\section*{Premises and conventions}

I consider a nonrelativistic particle of mass $m$ and energy $E=\tfrac12\hbar^2k^2/m$, with $k>0$, scattered by a fixed potential $V(r)$. I take $V$ to be real, spherically symmetric, independent of spin, bounded, piecewise continuous, and zero beyond a radius $a$. The time dependence is $e^{-iEt/\hbar}$, so $e^{ikr}/r$ is an outgoing wave and $e^{-ikr}/r$ an incoming one. With $U=2\hbar^{-2}mV$ the Schr\"odinger equation reads
\begin{equation}
\left[\nabla^2+k^2-U(r)\right]\psi=0 .
\label{eq:schr}
\end{equation}
The particle is incident along $z$, and $\theta$ is the angle from that axis. I define the scattering amplitude $f$ by the boundary condition
\begin{equation}
\psi\simeq e^{ikz}+f(\theta)\,\frac{e^{ikr}}{r},\qquad r\to\infty .
\label{eq:bc}
\end{equation}
The potential and the incident wave are unchanged by rotations about $z$, so I seek a solution independent of the azimuth.

The probability current is $\mathbf J=(\hbar/m)\,\mathrm{Im}(\psi^*\nabla\psi)$. The plane wave carries the current density $v=\hbar k/m$, and the second term of \eqref{eq:bc} carries the radial current density $v|f|^2/r^2$. The differential cross section is the scattered flux per solid angle divided by the incident current density, so
\begin{equation}
\frac{d\sigma}{d\Omega}=|f(\theta)|^2,\qquad
\sigma=2\pi\int_{-1}^{1}|f|^2\,d(\cos\theta).
\label{eq:xs}
\end{equation}

I expand in Legendre polynomials, which obey
\begin{equation}
P_l(1)=1,\qquad \int_{-1}^{1}P_l(u)P_{l'}(u)\,du=\frac{2\,\delta_{ll'}}{2l+1},
\label{eq:orth}
\end{equation}
where $\delta_{ll'}$ is the Kronecker symbol. I assume that the sums over $l$ may be integrated, and taken to the limit $r\to\infty$, term by term. For the spherical Bessel functions my signs are $j_0(x)=\sin x/x$ and $y_0(x)=-\cos x/x$. The spherical Hankel functions and their forms at large $x$ are then
\begin{equation}
h_l^{\pm}(x)=j_l(x)\pm i\,y_l(x)\simeq(\mp i)^{l+1}\,\frac{e^{\pm ix}}{x}.
\label{eq:hankel}
\end{equation}

\section*{The phase shift}

Because $U$ depends on $r$ alone, a product $R_l(r)P_l(\cos\theta)$ solves \eqref{eq:schr} when
\begin{equation}
\frac{1}{r^2}\frac{d}{dr}\left(r^2\frac{dR_l}{dr}\right)
+\left[k^2-U(r)-\frac{l(l+1)}{r^2}\right]R_l=0 .
\label{eq:radial}
\end{equation}
For bounded $U$ the solutions behave at the origin as $r^l$ or as $r^{-l-1}$. I keep the regular one, which is unique up to a constant factor. The coefficients of \eqref{eq:radial} are real, so I can choose this solution real.

For $r>a$ the equation is the free one, and $R_l$ is a real linear combination of $j_l(kr)$ and $y_l(kr)$. The two coefficients cannot both vanish, since $R_l$ would then vanish everywhere. I scale them so that their squares add to one, and call them $\cos\delta_l$ and $-\sin\delta_l$:
\begin{equation}
\begin{aligned}
R_l(r)&=\cos\delta_l\,j_l(kr)-\sin\delta_l\,y_l(kr)\\
&=\tfrac12\left[e^{i\delta_l}h_l^+(kr)+e^{-i\delta_l}h_l^-(kr)\right],\qquad r>a .
\end{aligned}
\label{eq:outer}
\end{equation}
This defines a real phase shift $\delta_l$. Adding $\pi$ to it reverses the sign of $R_l$ and describes the same solution, so $\delta_l$ is defined modulo $\pi$. By \eqref{eq:hankel}, $R_l\simeq\sin(kr-l\pi/2+\delta_l)/kr$ at large $r$, which is the free wave advanced in phase by $\delta_l$.

To connect $\delta_l$ with the potential, let $w_l$ be the real regular solution inside $r<a$, in any normalisation. The function and its slope are continuous at $a$, so $w_lR_l'-w_l'R_l=0$ there. Inserting \eqref{eq:outer} and collecting the sine and cosine terms, I find
\begin{equation}
\tan\delta_l=\frac{k\,j_l'(ka)\,w_l(a)-j_l(ka)\,w_l'(a)}{k\,y_l'(ka)\,w_l(a)-y_l(ka)\,w_l'(a)},
\label{eq:match}
\end{equation}
where a prime denotes the derivative with respect to the function's own argument.

\section*{The partial-wave amplitude}

I start from Rayleigh's expansion of the plane wave,
\begin{equation}
e^{ikz}=\sum_{l=0}^{\infty}(2l+1)\,i^l\,j_l(kr)\,P_l(\cos\theta),
\qquad j_l=\tfrac12\left(h_l^++h_l^-\right),
\label{eq:plane}
\end{equation}
and write the full solution in the same form, with unknown constants $c_l$:
\begin{equation}
\psi=\sum_{l=0}^{\infty}(2l+1)\,i^l\,c_l\,R_l(r)\,P_l(\cos\theta).
\label{eq:full}
\end{equation}
Subtracting \eqref{eq:plane} and using \eqref{eq:outer} gives, for $r>a$,
\begin{equation}
\psi-e^{ikz}=\frac12\sum_{l=0}^{\infty}(2l+1)\,i^l
\left[\left(c_le^{i\delta_l}-1\right)h_l^+
+\left(c_le^{-i\delta_l}-1\right)h_l^-\right]P_l .
\label{eq:diff}
\end{equation}
The boundary condition \eqref{eq:bc} allows no incoming wave in this difference. Since the $P_l$ are orthogonal, the coefficient of $h_l^-$ must vanish for each $l$ separately, and so $c_l=e^{i\delta_l}$. The coefficient of $h_l^+$ becomes $S_l-1$, where
\begin{equation}
S_l=e^{2i\delta_l}.
\label{eq:S}
\end{equation}
From \eqref{eq:hankel} I have $i^lh_l^+(kr)\simeq e^{ikr}/(ikr)$, because $i^l(-i)^{l+1}=1/i$. Thus
\begin{equation}
\psi-e^{ikz}\simeq\frac{e^{ikr}}{r}\,\frac1k\sum_{l=0}^{\infty}(2l+1)\,\frac{S_l-1}{2i}\,P_l(\cos\theta).
\end{equation}
I define the dimensionless partial-wave amplitude
\begin{equation}
T_l=\frac{S_l-1}{2i}
=e^{i\delta_l}\,\frac{e^{i\delta_l}-e^{-i\delta_l}}{2i}
=e^{i\delta_l}\sin\delta_l ,
\label{eq:T}
\end{equation}
which is unchanged by $\delta_l\to\delta_l+\pi$. Comparison with \eqref{eq:bc} now gives
\begin{equation}
\boxed{\,f(\theta)=\frac1k\sum_{l=0}^{\infty}(2l+1)\,e^{i\delta_l}\sin\delta_l\,P_l(\cos\theta)\,}
\label{eq:f}
\end{equation}

\section*{Conservation of probability}

To see what $S_l$ measures, I write the $l$th term of \eqref{eq:full} at large $r$:
\begin{equation}
\psi_l\simeq\frac{2l+1}{2ikr}\left[S_l\,e^{ikr}-(-1)^le^{-ikr}\right]P_l(\cos\theta).
\end{equation}
A radial function $(Ae^{ikr}+Be^{-ikr})/r$ carries the current density $J_r=v(|A|^2-|B|^2)/r^2$, since the cross terms in $\psi^*\partial_r\psi$ add to a real quantity. Integrating over a large sphere with \eqref{eq:orth}, I obtain the incoming and outgoing fluxes
\begin{equation}
\Phi_l^{\rm in}=v\,\frac{\pi(2l+1)}{k^2},\qquad
\Phi_l^{\rm out}=|S_l|^2\,\Phi_l^{\rm in}.
\label{eq:flux}
\end{equation}
Each $\psi_l$ solves \eqref{eq:schr} by itself, and for real $V$ its current has zero divergence. The two fluxes must therefore be equal, which requires $|S_l|=1$. This is the unitarity condition. It agrees with \eqref{eq:S}: a real phase shift expresses the conservation of probability in each partial wave.

\section*{Cross section and optical theorem}

I insert \eqref{eq:f} into \eqref{eq:xs}:
\begin{equation}
\sigma=\frac{2\pi}{k^2}\sum_{l,l'}(2l+1)(2l'+1)\,T_lT_{l'}^*\int_{-1}^{1}P_l(u)P_{l'}(u)\,du .
\end{equation}
Orthogonality removes the terms with $l\ne l'$, and $|T_l|^2=\sin^2\delta_l$. Hence
\begin{equation}
\sigma=\sum_{l=0}^{\infty}\sigma_l,\qquad
\sigma_l=\frac{4\pi}{k^2}\,(2l+1)\sin^2\delta_l .
\label{eq:sigma}
\end{equation}
In the forward direction every $P_l$ equals one. Since $\mathrm{Im}\,T_l=\sin^2\delta_l$, equation \eqref{eq:f} gives
\begin{equation}
\mathrm{Im}\,f(0)=\frac1k\sum_{l=0}^{\infty}(2l+1)\sin^2\delta_l .
\end{equation}
The same sum appears in \eqref{eq:sigma}, and I arrive at the optical theorem:
\begin{equation}
\boxed{\,\sigma=\frac{4\pi}{k^2}\sum_{l=0}^{\infty}(2l+1)\sin^2\delta_l=\frac{4\pi}{k}\,\mathrm{Im}\,f(0)\,}
\label{eq:optical}
\end{equation}

\section*{Unitarity limit and Argand circle}

For real $\delta_l$ I have $\sin^2\delta_l\le1$, so each term of \eqref{eq:sigma} obeys
\begin{equation}
\boxed{\,\sigma_l\le\sigma_l^{\max}=\frac{4\pi(2l+1)}{k^2}\,}
\label{eq:limit}
\end{equation}
Equality is equivalent to $\delta_l=\pi/2$ modulo $\pi$, that is, to $S_l=-1$. The bound is fixed by $k$ and $l$; it contains neither the depth nor the radius of the potential. It is four times $\Phi_l^{\rm in}/v$, and I can trace the factor by writing $\sigma_l=(\Phi_l^{\rm in}/v)\,|S_l-1|^2$. The scattered wave is the actual outgoing wave minus the free outgoing wave. When these have opposite signs, their difference has twice the amplitude of either and carries four times the flux.

Equation \eqref{eq:T} can be rearranged as $S_l=1+2iT_l=2i\,(T_l-i/2)$. Taking the modulus turns $|S_l|=1$ into
\begin{equation}
\boxed{\,\left|T_l-\frac i2\right|=\frac12\,}
\label{eq:circle}
\end{equation}
So $e^{i\delta_l}\sin\delta_l$ lies on the circle of radius $1/2$ centred at $i/2$, the Argand circle. Squaring \eqref{eq:circle} gives $\mathrm{Im}\,T_l=|T_l|^2$, which is the optical theorem for a single partial wave. The position on the circle follows from
\begin{equation}
T_l=\frac i2+\frac12\,e^{i(2\delta_l-\pi/2)},\qquad
\mathrm{Re}\,T_l=\tfrac12\sin2\delta_l,\qquad
\mathrm{Im}\,T_l=\tfrac12\left(1-\cos2\delta_l\right).
\label{eq:param}
\end{equation}
At $\delta_l=0$ the point is at the origin and the partial wave does not scatter. As $\delta_l$ grows by $\pi$, the point goes once round the circle counterclockwise. Its height above the real axis is $\sigma_l/\sigma_l^{\max}$, so the top of the circle, $T_l=i$, is the unitarity limit.

\section*{A resonance on the circle}

For $T_l\ne0$, equation \eqref{eq:T} gives $1/T_l=\cot\delta_l-i$. Unitarity thus fixes the imaginary part of $1/T_l$, and the potential enters through the real function $\cot\delta_l(E)$. I model a resonance of energy $E_r$ and width $\Gamma>0$ by the additional premise that, on an interval around $E_r$, this function falls linearly through zero:
\begin{equation}
\cot\delta_l=-\epsilon,\qquad \epsilon=\frac{2(E-E_r)}{\Gamma}.
\label{eq:model}
\end{equation}
On the branch $0<\delta_l<\pi$ this means $\delta_l=\pi/2+\arctan\epsilon$, and I obtain the Breit--Wigner form
\begin{equation}
T_l=\frac{\Gamma/2}{E_r-E-i\Gamma/2}=\frac{-\epsilon+i}{1+\epsilon^2},
\qquad
\frac{\sigma_l}{\sigma_l^{\max}}=\frac{1}{1+\epsilon^2}.
\label{eq:bw}
\end{equation}
The phase shift increases with energy, so the motion is counterclockwise. Between $E_r-\Gamma/2$ and $E_r+\Gamma/2$ the amplitude covers the upper half of the circle, from $(1+i)/2$ through $i$ to $(-1+i)/2$.

\section*{Illustration: a d-wave resonance for Fe in Cu}

I model an Fe impurity in Cu as one spherical, spin-independent scatterer in a gas of free electrons with $m=m_e$. I assume a Fermi energy $E_F=7$~eV and an $l=2$ resonance with assumed energy $E_r=6.5$~eV and assumed width $\Gamma=1.5$~eV, the energies being measured from the band bottom. I adopt \eqref{eq:model} for $|E-E_r|\le\Gamma/2$, an interval that contains $E_F$, and set all other phase shifts to zero. The numbers below belong to this model.

At the Fermi energy the wave number is $k_F=1.36$~\AA$^{-1}$ and the detuning is $\epsilon=0.667$. The phase shift and amplitude are
\begin{equation}
\delta_2=123.7^{\circ},\qquad T_2=-0.462+0.692\,i .
\end{equation}
The point has passed the top of the circle and lies on its upper left quarter. With a single partial wave, \eqref{eq:f} reduces to
\begin{equation}
f(\theta)=\frac{5T_2}{k_F}\,\frac{3\cos^2\theta-1}{2}.
\end{equation}
The unitarity limit \eqref{eq:limit} is $\sigma_2^{\max}=34.2$~\AA$^2$, and \eqref{eq:sigma} gives $\sigma=23.7$~\AA$^2$, which is 69.2\% of that limit. The forward amplitude has $\mathrm{Im}\,f(0)=2.55$~\AA, so the optical theorem returns the same cross section, $(4\pi/k_F)\,\mathrm{Im}\,f(0)=23.7$~\AA$^2$.

Across the resonance, with $k$ evaluated at each energy, I find:

\begin{center}
\begin{tabular}{lccccc}
\hline
Point & $E$ (eV) & $\delta_2/\pi$ & $T_2$ & $\sigma_2^{\max}$ (\AA$^2$) & $\sigma_2$ (\AA$^2$)\\
\hline
$E_r-\Gamma/2$ & 5.75 & $1/4$ & $(1+i)/2$ & 41.6 & 20.8\\
$E_r$ & 6.50 & $1/2$ & $i$ & 36.8 & 36.8\\
$E_F$ & 7.00 & $0.687$ & $-0.462+0.692\,i$ & 34.2 & 23.7\\
$E_r+\Gamma/2$ & 7.25 & $3/4$ & $(-1+i)/2$ & 33.0 & 16.5\\
\hline
\end{tabular}
\end{center}

The d wave reaches its unitarity limit at $E_r$. The first and last rows lie at opposite ends of the horizontal diameter of the Argand circle, and each reaches half of its own limit. Since that limit varies as $1/k^2$, their cross sections stand in the ratio $(E_r+\Gamma/2)/(E_r-\Gamma/2)=1.26$.

The Breit--Wigner form \eqref{eq:bw} gives $\sigma_2$ as the unitarity limit $\sigma_2^{\max}=20\pi/k^2$ times the factor $1/(1+\epsilon^2)$. I plot $\sigma_2$, the limit and half the limit over $|E-E_r|\le\Gamma/2$, with $E_r=6.5$~eV and $\Gamma=1.5$~eV held fixed. The cross section touches the limit at $E_r$, is down to 69.2\% of it at $E_F$, and meets the half-limit curve at both ends of the interval, where the fall of the limit with energy leaves the right end lower than the left.

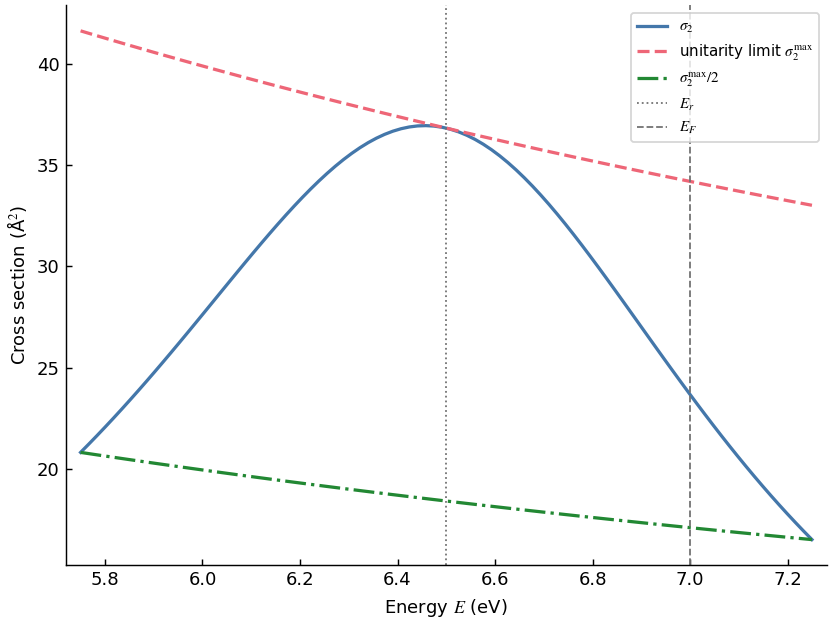

